\section{Appendix: grid alignment and the mean thickness of a subgrid film in one level set}

\subsection{Premises and conventions}

A flat, unbounded film of uniform thickness $w$ is stored on a square grid of spacing $h>w$, with nodes at $(x,y)=(ih,jh)$ for integers $i$ and $j$. Nothing depends on the third coordinate. A grid line $x=ih$ is called a column. The normal of the film makes an angle $\theta$, the tilt, with the $x$ axis, so that the signed distance from the midplane of the film is
\begin{equation}
\xi = x\cos\theta + y\sin\theta - c ,
\label{eq:xi}
\end{equation}
where $c$ is the offset of the film against the grid. Angles in formulas are in radians. The reflection $y\to-y$ maps the grid onto itself and reverses the tilt, so we take $\theta\ge 0$. Four premises are used.
\begin{enumerate}
\item Both faces of the film are carried by one level-set function, the signed distance $\phi=|\xi|-w/2$, which is negative inside the film. The stored numbers are the values of $\phi$ at the nodes.
\item The recovered film is the set on which the bilinear interpolant of the stored numbers is negative.
\item The position of the film along $x$ is uniformly distributed over one grid spacing. Equivalently, $c$ is uniform over an interval of length $h\cos\theta$.
\item The film is parallel to the grid: $\theta=0$.
\end{enumerate}
The fourth premise is the one to be dropped; the other three are kept throughout.

Thickness is defined so that it has a meaning at nonzero tilt. On a line of constant $y$, let $X(y)$ be the length of the recovered film along $x$. A strip of height $\mathrm{d}y$ contains the recovered area $X\,\mathrm{d}y$ and a length $\mathrm{d}y/\cos\theta$ of the midplane. The recovered area per unit length of film is therefore the average over $y$ of
\begin{equation}
t = X\cos\theta .
\label{eq:tdef}
\end{equation}
By Eq.~\eqref{eq:xi}, $t$ is the extent of the recovered film on that line, measured in $\xi$. The mean thickness $T(\theta)$ is the average of $t$ over $y$ and $c$, and the mean loss is $w-T$.

\subsection{The aligned film, and where alignment enters}

At $\theta=0$ all nodes of a column hold the same value, and the bilinear interpolant reduces to a linear one in $x$. Let $r$ be the distance from the midplane to the nearest column; it is uniform on $[0,h/2]$. That column holds $r-w/2$. Its neighbour on the same side of the midplane holds $h+r-w/2$, and its neighbour on the opposite side holds $h-r-w/2$. Every column other than the nearest is at least $h/2$ from the midplane and holds a positive value, because $w<h$.

For $r\ge w/2$ no stored value is negative and the film is absent, which happens with probability $1-w/h$. For $r<w/2$ the interpolant has one zero on each side of the nearest column. A linear function that goes from $-p$ to $q$ over a distance $h$, with $p$ and $q$ positive, vanishes at the distance $hp/(p+q)$ from its negative end. Adding the two distances gives
\begin{equation}
t = \Bigl(\frac{w}{2}-r\Bigr)\Bigl(1+\frac{h}{h-2r}\Bigr), \qquad r<\frac{w}{2}.
\label{eq:talign}
\end{equation}
The first term is the true distance from the column to the face on its own side, since $\phi$ is linear across that cell. The second term belongs to the cell that contains the kink of $|\xi|$. It falls short of the true distance $w/2+r$ to the opposite face by $r(2h-w-2r)/(h-2r)$.

The average of Eq.~\eqref{eq:talign} is taken with the density $2/h$. With $\eta=2r$ and $(w-\eta)/(h-\eta)=1-(h-w)/(h-\eta)$, it is
\begin{equation}
\begin{split}
T_0(w,h) &= \frac{1}{2h}\int_0^w (w-\eta)\Bigl(1+\frac{h}{h-\eta}\Bigr)\mathrm{d}\eta \\
&= \frac{w^2}{4h}+\frac12\Bigl[w-(h-w)\ln\frac{h}{h-w}\Bigr].
\end{split}
\label{eq:T0}
\end{equation}
Expansion of the logarithm gives $T_0=w^2/(2h)+w^3/(12h^2)+\dots$, so the mean thickness tends to $w^2/(2h)$ for $w\ll h$.

Alignment has entered this derivation twice. First, neighbouring columns were taken to differ in $\xi$ by $h$, which fixed both the three stored values and the range of $r$. Second, the interpolant on a column was taken to equal $\phi$ at every height, and not just at the nodes. With tilt, a step along $x$ and a step along $y$ change $\xi$ by
\begin{equation}
a=h\cos\theta, \qquad b=h\sin\theta ,
\label{eq:ab}
\end{equation}
respectively. The first use of alignment fails because $a<h$. The second fails because $b>0$: the midplane now crosses the columns, and the kink of $|\xi|$ is interpolated along $y$ as well as along $x$.

\subsection{The interpolant of a tilted film}

Consider the line $y=(j+s)h$, at the fraction $s$ of the way from one row of nodes to the next, with $0\le s\le1$. On this line the bilinear interpolant is piecewise linear in $x$, with its corners on the columns, so it is determined by its values there. Let $\xi$ be the coordinate of the point at which the line meets a given column. The nodes below and above that point have the coordinates $\xi-sb$ and $\xi+(1-s)b$. The interpolant at the point is
\begin{equation}
(1-s)\,|\xi-sb|+s\,|\xi+(1-s)b|-\frac{w}{2} \equiv |\xi|+\varepsilon(\xi,s)-\frac{w}{2},
\label{eq:column}
\end{equation}
which defines the error $\varepsilon$ of the interpolation along $y$. If the two nodes lie on the same side of the midplane, the two moduli open with the same sign, the terms in $b$ cancel, and $\varepsilon=0$. If they lie on opposite sides, the weighted moduli add up to $2s(1-s)b+(2s-1)\xi$. Subtracting $|\xi|$ gives
\begin{equation}
\varepsilon(\xi,s)=
\begin{cases}
2(1-s)(sb-\xi), & 0\le\xi\le sb,\\
2s\,[(1-s)b+\xi], & -(1-s)b\le\xi\le0,\\
0, & \text{otherwise}.
\end{cases}
\label{eq:eps}
\end{equation}
As a function of $\xi$ the error is a triangle of base $b$ and height $2s(1-s)b$, with its apex on the midplane. It is non-negative, so it raises the interpolant, and it is unchanged by the joint replacement $\xi\to-\xi$, $s\to1-s$.

We restrict the tilt by the conditions
\begin{equation}
2h\sin\theta\le w<h\cos\theta, \qquad\text{that is,}\qquad 2b\le w<a .
\label{eq:range}
\end{equation}
For any $w<h$ they hold on an interval of tilts that begins at zero. Let $r$ now be the smallest value of $|\xi|$ among the points where the line meets the columns. These points are spaced by $a$ in $\xi$, so $r\le a/2$. Three consequences follow from Eq.~\eqref{eq:range}.

First, a point with $\varepsilon>0$ has $|\xi|<b<a/2$, so it lies on the nearest column. Second, every other column has $|\xi|\ge a/2>w/2$, so its value is positive and carries no error. Third, across the base of the triangle $|\xi|+\varepsilon$ is linear in $\xi$, with the end values $(1-s)b$ and $sb$. For $0<s<1$ both are below $w/2$, so the error raises the negative value on the nearest column without changing its sign. The line thus carries recovered film when $r<w/2$ and none when $r\ge w/2$.

For $r<w/2$ the three values that fix the two zeros are $r+\varepsilon-w/2$ on the nearest column and $a\pm r-w/2$ on its neighbours. The construction that gave Eq.~\eqref{eq:talign}, now with the spacing $a$ in $\xi$, gives
\begin{equation}
t(r,\varepsilon)=\Bigl(\frac{w}{2}-r-\varepsilon\Bigr)
\Bigl(\frac{a}{a-\varepsilon}+\frac{a}{a-2r-\varepsilon}\Bigr).
\label{eq:ttilt}
\end{equation}
At $\varepsilon=0$ this is Eq.~\eqref{eq:talign} with $a$ in place of $h$.

\subsection{Mean thickness at finite tilt}

By the third premise, the coordinate $\xi$ of the nearest column is uniform on $[-a/2,a/2]$ at each fixed height. The average over height is an average over $s$ with unit density. Hence
\begin{equation}
T(\theta)=\frac1a\int_0^1\mathrm{d}s\int_{-w/2}^{w/2}\mathrm{d}\xi\;
t\bigl(|\xi|,\varepsilon(\xi,s)\bigr).
\label{eq:Tint}
\end{equation}
Write $t(r,\varepsilon)=t(r,0)+D(r,\varepsilon)$. The first part integrates to $T_0(w,a)$, by Eq.~\eqref{eq:T0}. The second vanishes outside the base of the triangle, and the two sides of the triangle contribute equally by the symmetry of Eq.~\eqref{eq:eps}. The mean thickness therefore splits as
\begin{equation}
T(\theta)=T_0(w,h)+P+\Delta ,
\label{eq:split}
\end{equation}
with a projection term and a kink term,
\begin{align}
P&=T_0(w,a)-T_0(w,h), \label{eq:P}\\
\Delta&=\frac2a\int_0^1\mathrm{d}s\int_0^{sb}\mathrm{d}r\;
D\bigl(r,\,2(1-s)(sb-r)\bigr). \label{eq:Delta}
\end{align}
Each term corresponds to one of the two uses of alignment.

To find $D$, put $m=a-w/2$. The two terms of Eq.~\eqref{eq:ttilt} can be written as $a-a(m+r)/(a-\varepsilon)$ and $a-a(m-r)/(a-2r-\varepsilon)$. Subtracting their values at $\varepsilon=0$ leaves
\begin{equation}
D(r,\varepsilon)=-\varepsilon\left[\frac{m+r}{a-\varepsilon}
+\frac{a\,(m-r)}{(a-2r)(a-2r-\varepsilon)}\right].
\label{eq:D}
\end{equation}
In the domain of Eq.~\eqref{eq:Delta} we have $r\le b\le w/2<m$ and $2r+\varepsilon\le2sb<a$. Both numerators and all denominators in the bracket are then positive, so $\Delta\le0$: interpolation across the kink along $y$ thins the film.

The sign of $P$ follows from the derivative of Eq.~\eqref{eq:T0}. With
\begin{equation}
u=\frac{w}{h}, \qquad \Lambda=-\ln(1-u),
\label{eq:u}
\end{equation}
the derivative is
\begin{equation}
\frac{\partial T_0}{\partial h}=-\frac{u^2}{4}-\frac{\Lambda-u}{2}.
\label{eq:dT0}
\end{equation}
It is negative for $0<u<1$, because $\Lambda>u$. Thus $P\ge0$, and $P$ grows with the tilt: the columns sample the film more closely along its normal, which thickens it. The two terms oppose each other, and throughout the range \eqref{eq:range}
\begin{equation}
T(\theta)\le T_0(w,h\cos\theta).
\label{eq:bound}
\end{equation}

\subsection{The first correction}

We expand in $\theta$ at fixed $u$. Since $a-h=-h\theta^2/2+O(\theta^4)$, Eq.~\eqref{eq:dT0} gives
\begin{equation}
P=h\Bigl(\frac{u^2}{8}+\frac{\Lambda-u}{4}\Bigr)\theta^2+O(h\theta^4).
\label{eq:Pexp}
\end{equation}
There is no cubic term, because $P$ is a smooth function of $\cos\theta$.

In the kink term both $r$ and $\varepsilon$ are of order $b$. To first order in these variables, the two fractions in Eq.~\eqref{eq:D} are $m/a+r/a+m\varepsilon/a^2$ and $m/a-r/a+m(4r+\varepsilon)/a^2$. The terms $\pm r/a$ cancel in the sum, and with $2m=2a-w$,
\begin{equation}
D=-\frac{2a-w}{a}\,\varepsilon\left[1+\frac{2r+\varepsilon}{a}+O\Bigl(\frac{b^2}{a^2}\Bigr)\right].
\label{eq:Dexp}
\end{equation}
Denote by $\langle f\rangle$ the integral $2\int_0^1\mathrm{d}s\int_0^{sb}f\,\mathrm{d}r$, with $\varepsilon=2(1-s)(sb-r)$, so that $\Delta=\langle D\rangle/a$. The three integrals required are
\begin{align}
\langle\varepsilon\rangle&=2b^2\int_0^1 s^2(1-s)\,\mathrm{d}s=\frac{b^2}{6},\\
\langle r\varepsilon\rangle&=\frac{2b^3}{3}\int_0^1 s^3(1-s)\,\mathrm{d}s=\frac{b^3}{30},\\
\langle\varepsilon^2\rangle&=\frac{8b^3}{3}\int_0^1 s^3(1-s)^2\,\mathrm{d}s=\frac{2b^3}{45}.
\end{align}
They give $2\langle r\varepsilon\rangle+\langle\varepsilon^2\rangle=b^3/9$, and with $b/a=\tan\theta$,
\begin{equation}
\Delta=-(2a-w)\left[\frac{\tan^2\theta}{6}+\frac{\tan^3\theta}{9}+O(\theta^4)\right].
\label{eq:Dseries}
\end{equation}
The kink term begins at second order although $\varepsilon$ is of first order. The reason is that a line is affected with the probability $b/a$, the base of the triangle divided by the column spacing, which supplies a second factor of $\theta$.

Replacing $a$ by $h$ and $\tan\theta$ by $\theta$ in Eq.~\eqref{eq:Dseries} changes it at fourth order. Adding Eq.~\eqref{eq:Pexp} gives the corrected mean thickness,
\begin{equation}
T(\theta)=T_0(w,h)+h\bigl(C_2\theta^2+C_3\theta^3\bigr)+O(h\theta^4),
\label{eq:result}
\end{equation}
where
\begin{equation}
C_2=\frac{u^2}{8}+\frac{\Lambda-u}{4}-\frac{2-u}{6}, \qquad C_3=-\frac{2-u}{9}.
\label{eq:C}
\end{equation}
The first correction is $hC_2\theta^2$. For a tilt of either sign, $\theta^3$ is to be read as $|\theta|^3$. Equations \eqref{eq:split}--\eqref{eq:D} hold under the first three premises and the conditions \eqref{eq:range}, and Eq.~\eqref{eq:result} is their expansion for $\theta\to0$ at fixed $0<u<1$.

The sign of the first correction depends on the thickness of the film. The coefficient $C_2$ tends to $-1/3$ as $u\to0$ and grows without bound as $u\to1$. Its derivative,
\begin{equation}
\frac{\mathrm{d}C_2}{\mathrm{d}u}=\frac{u}{4}+\frac{u}{4(1-u)}+\frac16 ,
\label{eq:dC}
\end{equation}
is positive, so it has a single zero, which lies at $u_*=0.730$. A sufficiently small tilt increases the mean loss for $u<u_*$ and reduces it for $u>u_*$.

The plot below shows $C_2$ as a function of $u$, together with its projection part $u^2/8+(\Lambda-u)/4$ and its kink part $-(2-u)/6$. For a thin film the projection part is negligible and the kink part sets the correction. The projection part rises ever more steeply as $w$ approaches $h$, cancels the kink part at $u_*=0.730$ and dominates beyond it.

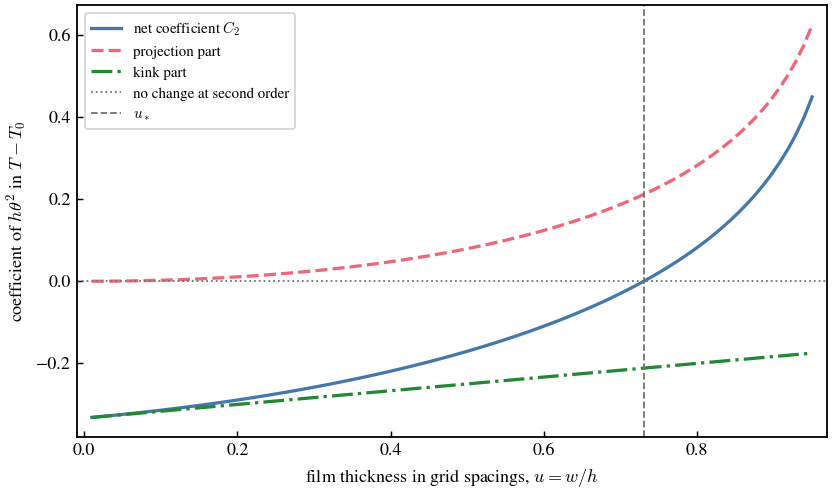

For $w\ll h$, the conditions \eqref{eq:range} confine $\theta$ to values of order $u$. The projection term is then of order $hu^2\theta^2$, while the kink term tends to $-h\theta^2/3$. To leading order in $u$,
\begin{equation}
T\simeq\frac{w^2}{2h}\left[1-\frac23\Bigl(\frac{h\theta}{w}\Bigr)^2\right],
\qquad \frac{h\theta}{w}\le\frac12 .
\label{eq:thin}
\end{equation}
For a thin film the parameter that measures misalignment is thus $h\theta/w$, the displacement of the film over one cell in units of its own thickness. At the end of the range, the tilt removes one sixth of the aligned mean thickness in this limit.

\subsection{Size of the correction for a 3 nm TaN barrier on a 4 nm grid}

Take a flat TaN barrier with $w=3$~nm on a grid with $h=4$~nm, so that $u=0.75$. No property of the barrier other than its thickness and tilt enters the formulas. For the aligned barrier, Eq.~\eqref{eq:T0} gives $T_0=1.369$~nm. The mean loss is 1.631~nm, or 54.4\% of the deposited thickness, and the barrier is absent for 25\% of the offsets. Of the two conditions \eqref{eq:range}, the first is the stricter here and admits tilts up to $\theta_{\max}=\arcsin(u/2)$, which is $22.0^\circ$.

The projection term contributes $0.2294$ to $C_2$ and the kink term contributes $-0.2083$, so that
\begin{equation}
C_2=0.0211, \qquad C_3=-0.1389.
\label{eq:Cnum}
\end{equation}
The first correction is therefore $0.0842\,\theta^2$~nm. At a tilt of $2^\circ$ it is $0.103$~pm, and at $5^\circ$ it is $0.641$~pm, or 0.047\% of $T_0$.

The net coefficient is less than a tenth of the projection part, because the barrier lies near the thickness $u_*h=2.92$~nm at which the two parts cancel. For comparison, a film of 2~nm on the same grid has $C_2=-0.170$, of the opposite sign and more than five times as large in magnitude. The coefficient $C_3$ comes from the kink term alone and has no such cancellation. For the barrier, the cubic term equals the quadratic one in magnitude at $\theta=C_2/|C_3|$, which is $8.7^\circ$ and lies inside the admitted range.

Table~\ref{tab:tilt} compares the two truncations of Eq.~\eqref{eq:result} with the unexpanded correction $P+\Delta$, for which Eq.~\eqref{eq:Delta} is integrated numerically.

\begin{table}[ht]
\centering
\caption{Change of the mean thickness with tilt for $w=3$~nm and $h=4$~nm. All lengths are in pm.}
\label{tab:tilt}
\begin{tabular}{rrrrrr}
\hline
Tilt & $P$ & $\Delta$ & $P+\Delta$ & $hC_2\theta^2$ & $h(C_2\theta^2+C_3\theta^3)$\\
\hline
$2^\circ$ & $1.119$ & $-1.039$ & $0.080$ & $0.103$ & $0.079$\\
$5^\circ$ & $7.024$ & $-6.730$ & $0.294$ & $0.641$ & $0.272$\\
$8^\circ$ & $18.13$ & $-17.86$ & $0.27$ & $1.64$ & $0.13$\\
$12^\circ$ & $41.50$ & $-42.25$ & $-0.75$ & $3.69$ & $-1.41$\\
$20^\circ$ & $122.2$ & $-131.4$ & $-9.2$ & $10.3$ & $-13.4$\\
\hline
\end{tabular}
\end{table}

At $2^\circ$ the quadratic and cubic terms together reproduce $P+\Delta$ to within two per cent. At $5^\circ$ the quadratic term alone is more than twice the unexpanded correction. The correction changes sign between $8^\circ$ and $12^\circ$, and in the last two rows the quadratic term has the wrong sign. In every row the magnitude of $P+\Delta$ is below one per cent of $T_0$. At $20^\circ$ the mean thickness is 1.360~nm; replacing $h$ by $h\cos\theta$ in Eq.~\eqref{eq:T0}, which omits the kink term, would give 1.492~nm and so a change in the wrong direction.

A bound for all admitted tilts follows from Eq.~\eqref{eq:bound} and the growth of $P$ with $\theta$. The mean thickness cannot exceed $T_0(w,h\cos\theta_{\max})=1.521$~nm. The mean loss is thus at least 1.479~nm, more than nine tenths of its aligned value, at every tilt from zero to $\theta_{\max}$.

Tilt also changes how the loss is distributed. At $\theta=0$ the distance $r$ is the same on every line, so for a given offset the barrier is either continuous or absent. At $\theta>0$, raising $y$ by $a/\sin\theta$ shifts $\xi$ by $a$ on every column and returns $r$ to its former value. Within each such period, $r\ge w/2$ on the fraction $1-w/a$ of the lines, and these lines carry no film. Dividing the intervals in $y$ by $\cos\theta$ converts them to lengths along the midplane, so the recovered barrier is interrupted with period $\ell$ by gaps of length $g$,
\begin{equation}
\ell=\frac{h}{\sin\theta}, \qquad g=\ell\Bigl(1-\frac{w}{h\cos\theta}\Bigr).
\label{eq:gaps}
\end{equation}
At $5^\circ$ the mean thickness differs from the aligned value by $0.294$~pm, while for every offset the recovered barrier has a gap of 11.3~nm in each 45.9~nm of its length.